APPENDIX. INFERRING THE CROSSOVER GATE LENGTH FROM THERMAL AND TUNNELLING DATA

A1. Problem

A model InAs wire transistor has one parabolic, spin-degenerate subband of mass m. In the off state its gate holds up a rectangular barrier of length L and height φ. Energies E are measured from the subband edge in the source. Find φ, m and the gate length at which thermal leakage gives way to direct source-drain tunnelling at 300 K, with their standard errors.

The two data sets below were made for this exercise and rounded as data are.

Set 1: off current I of a wire with a gate length of 100 nm.

T (K)     I (A)
250     4.1 × 10⁻¹⁴
300     4.5 × 10⁻¹³
350     2.6 × 10⁻¹²

Set 2: attenuation D of the electron probability across the gated section at E = 0, from a transport calculation.

L (nm)    D
6     2.9 × 10⁻³
8     4.2 × 10⁻⁴
10     6.0 × 10⁻⁵
12     8.7 × 10⁻⁶

Each reading of I and D has an independent relative standard error r = 0.03. Temperatures and lengths are first taken as free of error; section A5 lifts this for common scale errors.

The premises are as follows. The parameters φ and m are the same at all listed temperatures and lengths. The source holds a fixed number n of electrons per unit length and is nondegenerate, with occupation z exp(−E/kT), where z = exp(μ/kT) and μ is the source chemical potential. The drain injects no electrons, and its potential drop lies outside the gated section. The transmission is 1 for E > φ and takes its WKB value for 0 < E < φ.

A2. Two leakage paths and their crossover

With q the elementary charge, the current above the barrier is

I_th = (2q/h) z ∫ exp(−E/kT) dE, from φ to ∞,
     = (2q/h) z kT exp(−φ/kT).

The line density fixes z. Integrating over momentum p, with two spin states,

n = (2z/h) ∫ exp(−p²/2mkT) dp = (2z/h) √(2πmkT).

Eliminating z gives

I_th = q n √(kT/2πm) exp(−φ/kT).   (1)

Hence ln(I_th/√T) is linear in x = 1/kT, with slope −φ.

Below the top of the barrier the decay constant of the amplitude is √(2m(φ − E))/ħ. The WKB transmission is therefore

exp[−gL √(1 − E/φ)], with g = 2√(2mφ)/ħ.   (2)

At E = 0 it equals exp(−gL). Set 2 is fitted by ln D = b − gL, where the free intercept b takes up any factor that does not depend on length.

Let a = φ/kT and s = gL/a. The substitution w = √(1 − E/φ) turns the ratio of the current below the barrier top to the current above it into

ρ = I_sub/I_th = 2a ∫ w exp[a(w² − sw)] dw, from w = 0 to 1.   (3)

The source edge is w = 1 and the barrier top is w = 0. The function w² − sw is convex, so its maximum on this interval lies at an end: it is 1 − s at the source edge and 0 at the top. The two are equal at s = 1, that is, at gL = φ/kT. The crossover length is

L_c = φ/(g kT) = [ħ/(2kT)] √(φ/2m).   (4)

For fixed s < 1 and growing a, Laplace's method gives (ln ρ)/a → 1 − s. Tunnelling at the source edge then exceeds thermal emission by a factor whose exponent is a(1 − s) to leading order. For s > 1 the maximum sits at the barrier top, and the total current carries the thermal exponent −a. This is the sense in which (4) separates the two regimes to exponential accuracy.

The ratio at L_c itself can be bounded. At s = 1 the exponent in (3) is −aw(1 − w), which is symmetric about w = 1/2, so the factor w may be replaced by 1/2:

ρ(s=1) = 2a ∫ exp[−aw(1 − w)] dw, from 0 to 1/2.

On this interval w/2 ≤ w(1 − w) ≤ w. Integrating the two bounds gives

2(1 − exp(−a/2)) ≤ ρ(s=1) < 4.   (5)

The ratio thus stays finite however large a becomes. Since ρ falls as s rises, the two currents are equal at a length beyond L_c whenever the lower bound in (5) exceeds 1, which means a > 2 ln 2.

A3. Inversion

Both fits are straight lines with equal weights, because a constant relative error r in a reading is, to first order, a constant absolute error r in its logarithm. With bars for means, y = ln(I/√T) and v = ln D, least squares gives

φ = −Σ(x − x̄) y / S_x,   S_x = Σ(x − x̄)²,   (6)
g = −Σ(L − L̄) v / S_L,   S_L = Σ(L − L̄)².   (7)

The choice of units for I and T adds a constant to y and leaves the slope unchanged.

Set 1 yields φ = 0.300 eV. Set 2 yields g = 0.969 nm⁻¹. Squaring the definition of g in (2) gives the mass:

m = ħ²g²/(8φ).   (8)

The result is m = 0.0298 m₀, with m₀ the free-electron mass. Equation (4) then gives L_c = 12.0 nm at 300 K. The length L_c needs φ and g alone, so it can be found without first computing the mass.

A4. How the data errors carry through

Equation (6) is a weighted sum of the readings y with weights −(x − x̄)/S_x. For independent errors of variance r², the variance of φ is r² Σ(x − x̄)²/S_x² = r²/S_x. The same argument applies to g. Therefore

σ_φ = r/√S_x,   σ_g = r/√S_L.   (9)

The values are σ_φ = 3.2 meV and σ_g = 0.0067 nm⁻¹. The relative errors ε_φ = σ_φ/φ and ε_g = σ_g/g are 0.011 and 0.0069.

Taking logarithmic differentials of (8) and (4) at fixed temperature gives

δm/m = 2 δg/g − δφ/φ,
δL_c/L_c = δφ/φ − δg/g.

The two data sets have independent errors, so to first order

(σ_m/m)² = 4ε_g² + ε_φ²,   (10)
(σ_Lc/L_c)² = ε_g² + ε_φ².   (11)

The inferred parameters with one standard error are:

φ = 0.300 ± 0.003 eV
m = 0.0298 ± 0.0005 m₀
L_c = 11.98 ± 0.15 nm

The thermal readings contribute the larger part of the variance of L_c, a fraction 0.70. By (9), a wider spread of 1/kT at the same reading error reduces that part.

The errors of m and φ are correlated, since φ enters (8). Their relative covariance is −ε_φ². If L_c is computed from the second form in (4), its relative variance is

(1/4)[ε_φ² + (σ_m/m)² − 2(−ε_φ²)] = ε_φ² + ε_g²,

in agreement with (11). Treating m and φ as independent would drop the covariance term and give ε_φ²/2 + ε_g², which is too small. The errors of m and L_c are also correlated: the product of their differentials has the mean −(ε_φ² + 2ε_g²), and the correlation coefficient is −0.94. An overestimated mass thus tends to accompany an underestimated crossover length.

A5. Scale errors and offsets

Suppose every true temperature is (1 + η) times its reading. The true values of x are then smaller by that factor, and the true φ is (1 + η) times the fitted one. The quotient φ/kT at any listed reading stays the same. The crossover length assigned to that reading is therefore free of this error, while the mass from (8) must be divided by 1 + η.

Suppose instead that every true length is (1 + η) times its stated value. Then g must be divided by 1 + η, L_c multiplied by it, and m divided by its square.

A constant offset behaves differently. If the effective barrier length is L + d, the fit has b = −gd, and its slope is unchanged. Equation (4) then gives the effective length at crossover, and the stated gate length there is L_c − d. The fitted intercept is b = −0.030 with standard error r√(1/4 + L̄²/S_L) = 0.062, so these data are compatible with d = 0.

A6. Checks of the premises

Linearity. Every reading in both sets lies within one standard error r of its fitted line.

Statistics. From I_th in terms of z, the occupation parameter is z = hI exp(φ/kT)/(2qkT). At 250 K it is 0.027. At fixed n it varies as 1/√T, so this is its largest value in set 1. The Fermi occupation at the source edge is z/(1 + z); the Boltzmann form exceeds it by the relative amount z.

Tunnelling in the long wire. Set 1 was read as purely thermal. For gL much larger than a, the integral in (3) is governed by small w, where exp(aw²) may be set to 1 in leading order. This gives

ρ ≈ 2a/(gL)² = 2φx/(gL)².   (12)

The measured current is I_th(1 + ρ), and ln(1 + ρ) ≈ ρ adds 2φ/(gL)² to the slope of y. The fitted barrier is therefore too low by this amount, which is 0.064 meV for the 100 nm gate. That is less than a tenth of σ_φ.

A7. What the crossover length means for these wires

At 300 K the inferred barrier has a = 11.6. Evaluating (3) at L_c gives ρ = 2.53, within the bounds (5). The current below the barrier top equals the current above it at s = 1.10, or L = 13.2 nm. The difference between this length and L_c comes from the prefactors that the comparison of exponents leaves out.

For a gate length of 8 nm at the same temperature, (3) gives ρ = 75: the model's off current is then mainly tunnelling current. Cooling lengthens the tunnelling regime, since (4) makes L_c proportional to 1/T at fixed φ and m. At 250 K the crossover lies at 14.4 nm.

The colder the wire, the longer the gate at which ρ falls to 1. The curves show ρ from (3) against gate length at 250 K, 300 K and 350 K, with φ and g held at their fitted values. The vertical line marks L_c at 300 K, where the curve for that temperature still lies above the level of equal currents.

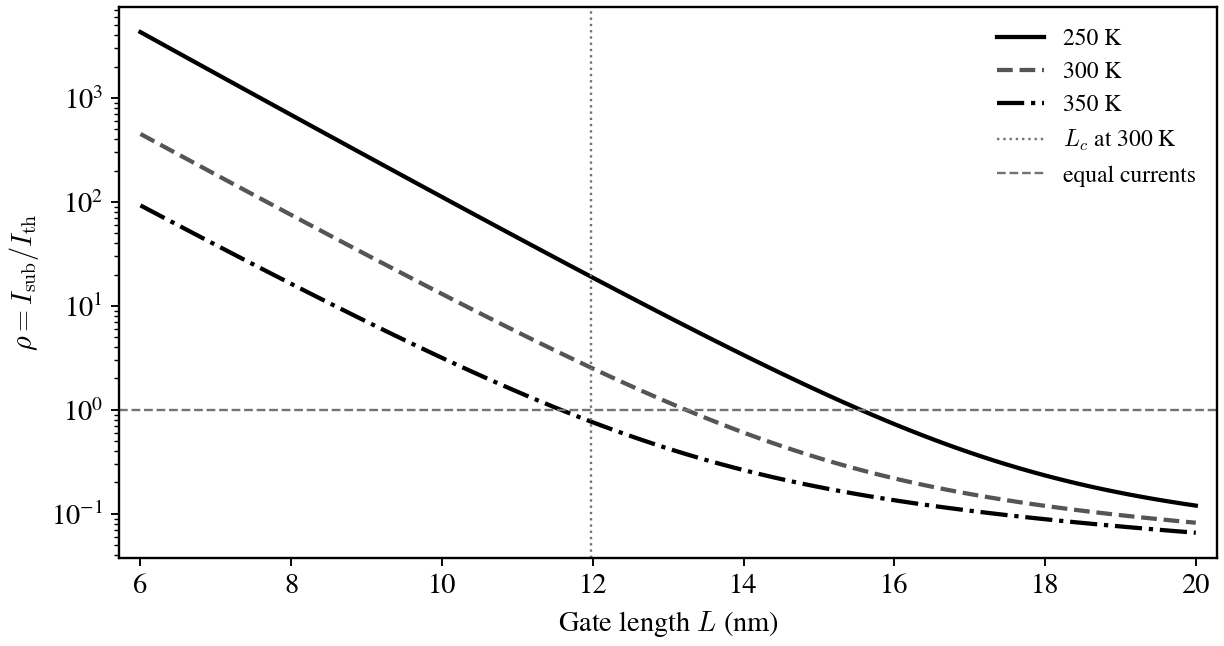

